The adiabatic cavity in two-drive mechanical squeezing

Student: Two pump tones drive a cavity coupled to a mechanical mode, one a mechanical frequency below the cavity resonance and one the same distance above. With red coupling g₁ larger than blue coupling g₂, the squeezed variance is supposed to be

V₀ = [γ(2n+1) + (4/κ)(g₁−g₂)²] / [γ + (4/κ)(g₁²−g₂²)].

The derivation calls the cavity adiabatic. I don't trust that word when the pumps are strong.

Lecturer: Then let us find the line where it is used. Conventions first. κ and γ are the energy decay rates of cavity and mechanics, n is the thermal occupation of the mechanical bath, and V is the variance in units of its vacuum value. The cavity input is vacuum. In the frame rotating with both modes, with sidebands resolved and phases chosen so that g₁ and g₂ are positive,

H/ħ = g₁(a†b + ab†) + g₂(a†b† + ab).

Write s = g₁+g₂, d = g₁−g₂, N = 2n+1. Take X = (b+b†)/√2 and the cavity quadrature p = (a−a†)/(i√2). Then

dX/dt = −(γ/2)X + d·p + √γ X_in
dp/dt = −(κ/2)p − s·X + √κ p_in.

Student: And the adiabatic step sets dp/dt to zero.

Lecturer: Yes. The full solution for p contains −s∫₀^∞ exp(−κt′/2) X(t−t′) dt′. The step replaces X(t−t′) by X(t), which gives

p ≈ −(2s/κ)X + (2/√κ)p_in.

Put this into the first equation. X is now damped so that its variance relaxes at the rate γ + 4sd/κ, while noise feeds the variance at the rate γN + 4d²/κ. The ratio of the two is V₀.

Student: So the cavity is assumed to have no memory. If I make the pumps stronger, X changes faster and the assumption gets worse. I expect an error governed by G/κ, where G = 4sd/κ is the optical damping.

Lecturer: A fair guess. Test it by keeping the memory. Let U be the variance of p and C the symmetrised correlation of X and p, both in the same vacuum units. The two linear equations give

dV/dt = −γV + 2dC + γN
dC/dt = −(κ+γ)C/2 + dU − sV
dU/dt = −κU − 2sC + κ.

Student: Does a steady state still exist with strong coupling?

Lecturer: The drift matrix of X and p has the negative trace −(κ+γ)/2 and the positive determinant κγ/4 + sd. The other pair of quadratures has the same trace and determinant, so both pairs are stable. Set the derivatives to zero. The first and third lines give

V = N + 2dC/γ,  U = 1 − 2sC/κ.

Insert both in the second:

[(κ+γ)/2]·[1 + 4sd/(κγ)]·C = d − sN.

Hence

N − V = 4κd(sN−d) / [(κ+γ)(κγ+4sd)].

Now subtract V₀ from N in the same way:

N − V₀ = 4d(sN−d) / (κγ+4sd).

Student: They differ by the factor κ/(κ+γ). Where did the coupling go?

Lecturer: It factored out in the bracket. The steady result without the adiabatic step is

V = (κV₀ + γN)/(κ+γ),

a weighted mean of the adiabatic variance and the bath variance. At given V₀, the first correction in γ/κ is

V − V₀ ≈ (γ/κ)(N − V₀).

It is positive, because s > d and N ≥ 1 make sN − d positive. The scale γN/κ has a simple reading: it is the variance that the bath feeds in during a time 1/κ.

Student: So my G/κ was wrong?

Lecturer: For the steady variance, yes. It does appear in the approach to the steady state. The slow eigenvalue of the drift matrix makes the variance relax at the rate

(κ+γ)/2 − √[(κ−γ)²/4 − 4sd],

provided the root is real. For γ → 0 and small G/κ this becomes G(1 + G/κ). Your parameter corrects how quickly the squeezing arrives.

Student: My pumps are pulsed, so that matters. Give me numbers for a silicon optomechanical crystal.

Lecturer: For a model of one. Assume a mechanical frequency of 5 GHz, κ/2π = 200 MHz, γ/2π = 20 kHz, g₁/2π = 30 MHz and g₂/2π = 20 MHz. The bath is at 4 K and is taken to stay there during the pulse. The Bose distribution then gives n = 16.2. The results belong to this model:

adiabatic variance V₀ = 0.2662
variance with cavity memory V = 0.2695
correction V − V₀ = 0.00331

The correction is 1.2 per cent of V₀. In decibels below vacuum, the squeezing goes from 5.75 dB to 5.69 dB.

Student: I still want to see the strong-pump claim survive. Double both couplings.

Lecturer: G/κ rises from 0.050 to 0.20. The correction goes from 0.003308 to 0.003313. It moves slightly because V₀ falls and N − V₀ grows.

Doubling both couplings is the step between the two vertical lines in this plot of V₀ and V − V₀ against G/κ, where g₂/g₁ = 0.67, κ/2π = 200 MHz, γ/2π = 20 kHz and n = 16.2 are held fixed. As the pumps grow stronger, V₀ drops steeply and then levels off, while the correction stays almost flat over the whole range.

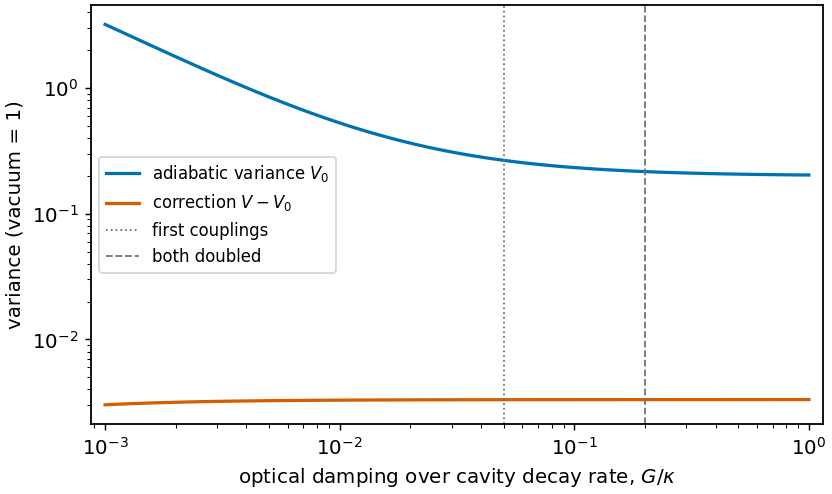

Student: And the pulse? You used a steady state.

Lecturer: Take square pulses of 200 ns, with constant couplings while they last. Start the mechanics in thermal equilibrium and the cavity fluctuations in vacuum, then propagate the three moment equations. At the end of the pulse the variance differs from its steady value by 6.3 × 10⁻⁵. That is less than a tenth of the correction, so the correction is not hidden by the unfinished transient.

Student: Does the result still beat the 3 dB parametric limit?

Lecturer: Derive the limit first. A resonant parametric drive of strength χ changes the amplitude damping of the two mechanical quadratures to γ/2 + χ and γ/2 − χ. Stability requires χ < γ/2, so the squeezed variance γN/(γ+2χ) stays above N/2, hence above 1/2. Our V is below 1/2 with the correction included.

Student: Then I can push V as low as I like by adding pump power?

Lecturer: The adiabatic formula says so. Keep d/s fixed and scale up both couplings: V₀ tends to d/s, which you may choose as small as you wish. With the cavity memory kept, V₀ > 0 gives

V > γN/(κ+γ).

In this model the floor is 0.00333. Stronger pumps cannot lower it at fixed γ, κ and n.

Student: What have we not tested?

Lecturer: Both variances rest on the same resolved-sideband Hamiltonian. Their difference therefore measures the cavity's memory alone. Within that Hamiltonian, the condition for using V₀ as the steady variance is γ(N−V₀)/(κ+γ) ≪ V₀, and G/κ does not enter it separately.